Sharing of charge between two undoped GaN channels

**The stack and my conventions**

I let z be depth, zero at the free surface and increasing into the crystal. The layers, in order, are:

- a top barrier of thickness d₁,
- an upper GaN channel of thickness t,
- a lower barrier of thickness d₂,
- a GaN buffer.

I call the three junctions A (top barrier/upper GaN), B (upper GaN/lower barrier) and C (lower barrier/buffer). The upper gas, of sheet density n₁, sits at A. The lower gas, of sheet density n₂, sits at C.

The elementary charge q is positive, so an electron carries −q. F is the z component of the electric field. E(z) is the conduction-band edge measured from the Fermi level. Within one layer E follows the electron's potential energy, which gives

dE/dz = qF. (1)

**Premises**

1. The stack is laterally uniform and in equilibrium at zero temperature, with one Fermi level throughout.
2. No layer contains dopant or trap charge. Charge resides at the surface, in the bound polarisation sheets at A, B and C, and in the two gases.
3. Each layer has a fixed polarisation along +z, equal to P_G in both GaN layers, P₁ in the top barrier and P₂ in the lower barrier, with P₁ and P₂ larger than P_G. The remaining dielectric response is linear, with one permittivity ε for all layers.
4. The field vanishes in the buffer below C.
5. Each gas is a sheet of zero thickness, and its kinetic and confinement energies are set to zero. An occupied gas therefore holds the GaN band edge at its plane at the Fermi level: E = 0 on the GaN side of A and of C.
6. At the surface E = Φ, a fixed energy. The barrier's conduction edge lies above that of GaN by Δ₁ > 0 at A and by Δ₂ > 0 at B and C. The barrier's valence edge lies at or below that of GaN. I take Φ positive and smaller than the GaN gap E_g.
7. There are no holes, and both gases are occupied. I turn these two statements into conditions on t below.

**Step 1: the bound sheets**

The bound charge density is −dP/dz. Integrated across a junction, it gives the polarisation above the junction minus the polarisation below it. With σ₁ = P₁ − P_G and σ₂ = P₂ − P_G, both positive, the sheets are

A: +σ₁,  B: −σ₂,  C: +σ₂. (2)

The two sheets of the lower barrier cancel in sum, because the same GaN polarisation lies on both sides of it.

**Step 2: the fields**

Since the polarisation sheets are counted explicitly, Gauss's law at a junction reads

ε(F_below − F_above) = total sheet charge at the junction. (3)

I start in the buffer, where F = 0, and work upwards. Let F₁, F₂ and F₃ be the fields in the top barrier, the upper GaN and the lower barrier.

At C the sheet charge is σ₂ − qn₂, so 0 − εF₃ = σ₂ − qn₂ and

F₃ = −(σ₂ − qn₂)/ε. (4)

At B the sheet charge is −σ₂, so ε(F₃ − F₂) = −σ₂ and

F₂ = F₃ + σ₂/ε = qn₂/ε. (5)

At A the sheet charge is σ₁ − qn₁, so ε(F₂ − F₁) = σ₁ − qn₁ and

F₁ = [q(n₁ + n₂) − σ₁]/ε. (6)

Equation (5) says that the field in the upper channel is set by the lower gas. Equation (6) says that the top barrier responds to the sum of the two densities, however that sum is divided.

**Step 3: closing the band diagram between the gases**

I follow the conduction edge from the GaN side of A to the GaN side of C. By (1) and (5), it rises across the upper channel by

E_B = qF₂t = q²n₂t/ε, (7)

where E_B is the edge on the GaN side of B. It then steps up by Δ₂ on entering the lower barrier, changes by qF₃d₂ across it, and steps down by Δ₂ at C. The two steps cancel. Premise 5 puts both end points at zero, so

q²n₂t/ε − q(σ₂ − qn₂)d₂/ε = 0. (8)

Multiplying by ε/q gives qn₂t = σ₂d₂ − qn₂d₂. Collecting the terms in n₂ gives

n₂ = σ₂d₂/[q(d₂ + t)]. (9)

Neither Φ, nor d₁, nor σ₁ enters (9). While the premises hold, changing the surface barrier or the top barrier changes n₁ and leaves n₂ as it was.

**Step 4: the total density**

Across the top barrier the edge starts at Φ and reaches Δ₁ on the barrier side of A, since the GaN side is at zero. Hence

Φ + qF₁d₁ = Δ₁. (10)

Inserting (6) and solving for the sum gives

n₁ + n₂ = σ₁/q − ε(Φ − Δ₁)/(q²d₁). (11)

For comparison I place the same top barrier, with the same Φ, directly on a GaN buffer. One gas of density N₀ then sits at the junction with its band edge at the Fermi level, and the field below it vanishes. Gauss's law gives the barrier field (qN₀ − σ₁)/ε. The edge must again go from Φ to Δ₁ over d₁, so

N₀ = σ₁/q − ε(Φ − Δ₁)/(q²d₁). (12)

The right-hand sides of (11) and (12) are the same. Therefore

n₁ + n₂ = N₀,  n₁ = N₀ − σ₂d₂/[q(d₂ + t)]. (13)

The second channel divides the density that the top barrier alone would give; it adds nothing to it. This follows from the zero net polarisation charge of the lower barrier together with the fixed band edges at the surface and at A.

**Step 5: a check by energy**

I can reach (9) without following the band edge. At fixed n₁ + n₂, equation (6) fixes the field in the top barrier, so moving electrons between the gases changes the field energy in the upper channel and the lower barrier alone. Integrating εF²/2 over these two layers gives, per unit area,

U = [(qn₂)²t + (σ₂ − qn₂)²d₂]/(2ε). (14)

Premise 5 leaves no other energy that depends on the division. Differentiating,

dU/dn₂ = q[qn₂t − (σ₂ − qn₂)d₂]/ε. (15)

This is the left-hand side of (8), the work needed to carry one electron from A to C. It vanishes at the density (9). The second derivative, q²(d₂ + t)/ε, is positive, so the stationary point is the minimum.

**Step 6: when both gases are occupied and holes are absent**

The lower gas is occupied, since (9) is positive. The upper gas requires n₂ < N₀. With N₀ > 0, equation (9) turns this into

t > t_min = d₂[σ₂/(qN₀) − 1]. (16)

For holes I look for the highest valence edge. In the GaN layers it lies E_g below the conduction edge, so its highest point is at B, at E_B − E_g. In the lower barrier the conduction edge falls linearly from B to C, so the valence edge there is highest at B, where premise 6 puts it at or below the GaN value. In the top barrier the edge is linear between its ends. At the surface it lies below the Fermi level because Φ < E_g and the barrier gap exceeds E_g. At A it lies at or below −E_g. The condition for no holes is thus E_B < E_g. Substituting (9) into (7),

E_B = qσ₂d₂t/[ε(d₂ + t)] < E_g. (17)

I define the length L = εE_g/(qσ₂). Then (17) becomes d₂t < L(d₂ + t), or t(d₂ − L) < Ld₂. If d₂ ≤ L, every positive t satisfies it. If d₂ > L, the condition is

t < t_max = Ld₂/(d₂ − L). (18)

The conduction edge must also stay at or above the Fermi level away from the gases. It runs from 0 to E_B in the upper channel, from E_B + Δ₂ to Δ₂ in the lower barrier, from Φ to Δ₁ in the top barrier, and stays at 0 in the buffer. None of these values is negative, so there are no further electrons to count.

**Step 7: band edges near the Fermi level, but not at it**

Now I relax premise 5. I keep the charges at their planes and let the GaN band edges at A and C sit at energies η_A and η_C. The fields (4) to (6) do not depend on these energies. The right-hand side of (8) becomes η_C − η_A, and the same algebra gives

n₂ = [σ₂d₂ + ε(η_C − η_A)/q]/[q(d₂ + t)]. (19)

The right-hand side of (10) becomes Δ₁ + η_A, which adds εη_A/(q²d₁) to the sum (11). If the edge in the single-barrier comparison sits at η₀, the sum differs from N₀ by ε(η_A − η₀)/(q²d₁). The division thus depends on the difference between the two channel edges, and the conservation of the total depends on the difference between η_A and η₀.

**Numerical illustration**

I take two Al0.25Ga0.75N barriers with d₁ = 20 nm and d₂ = 20 nm, and an upper channel with t = 30 nm. The electrical parameters are assumed, so the results belong to this model stack:

- polarisation sheet density σ₁/q = σ₂/q = 1.2 × 10¹³ cm⁻² (assumed),
- relative permittivity 9 (assumed),
- surface barrier Φ = 1.2 eV (assumed),
- conduction-band step Δ₁ = Δ₂ = 0.4 eV (assumed),
- GaN gap E_g = 3.4 eV (assumed).

Equation (9) gives the lower gas

n₂ = 4.80 × 10¹² cm⁻².

Equation (12) gives the density for the top barrier alone,

N₀ = 1.001 × 10¹³ cm⁻²,

and (13) leaves for the upper gas

n₁ = 5.21 × 10¹² cm⁻².

The lower gas holds 47.9 % of the total.

The field is 0.0965 V/nm in the upper channel and −0.145 V/nm in the lower barrier. Over their respective thicknesses, the first raises the band edge by 2.90 eV and the second lowers it by the same amount, as (8) demands.

This peak lies below the assumed gap, by 0.505 eV, so the model has no holes at B. Here L = 14.1 nm is smaller than d₂, so (18) applies. Both gases are occupied without holes for t between t_min = 3.97 nm and t_max = 47.7 nm, and the chosen channel lies inside this window.

How does the thickness of the upper channel divide the electrons between the two gases? The plot shows n₁, n₂ and their sum against t across this window, with both barriers held at 20 nm and the electrical parameters as listed above. As t grows, the lower gas loses what the upper gas gains; the two are equal at t = 27.9 nm, and the sum stays at N₀ throughout.

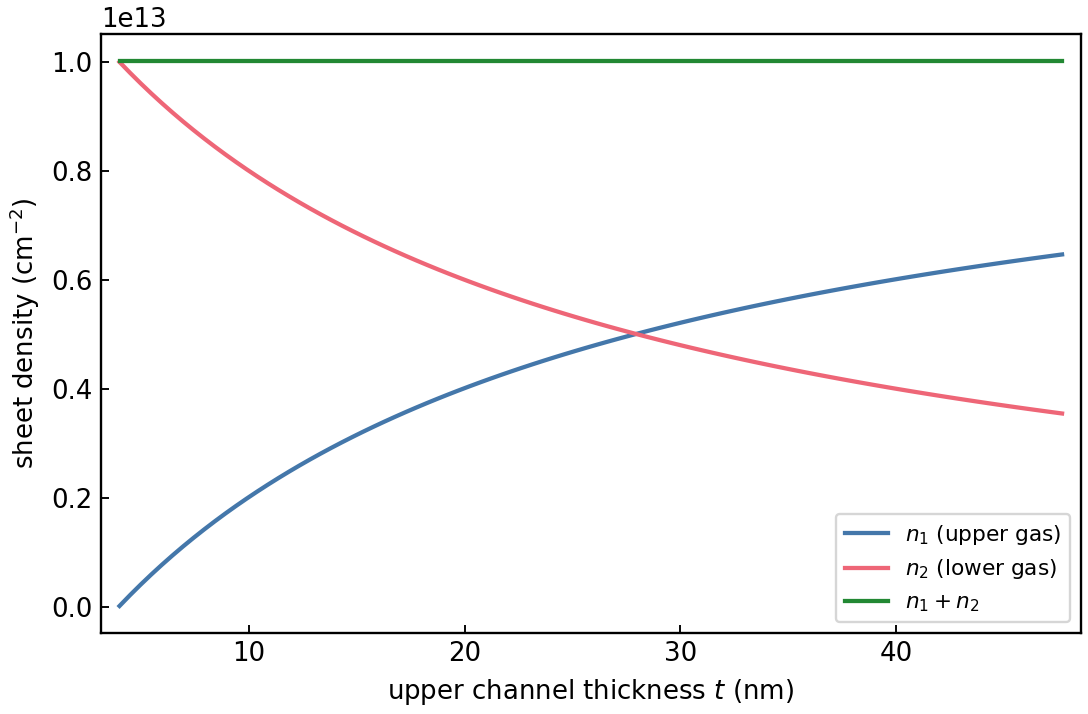

Finally, an assumed difference of 0.1 eV between η_C and η_A would shift n₂ by 9.95 × 10¹⁰ cm⁻² according to (19), which is 2.07 % of its value.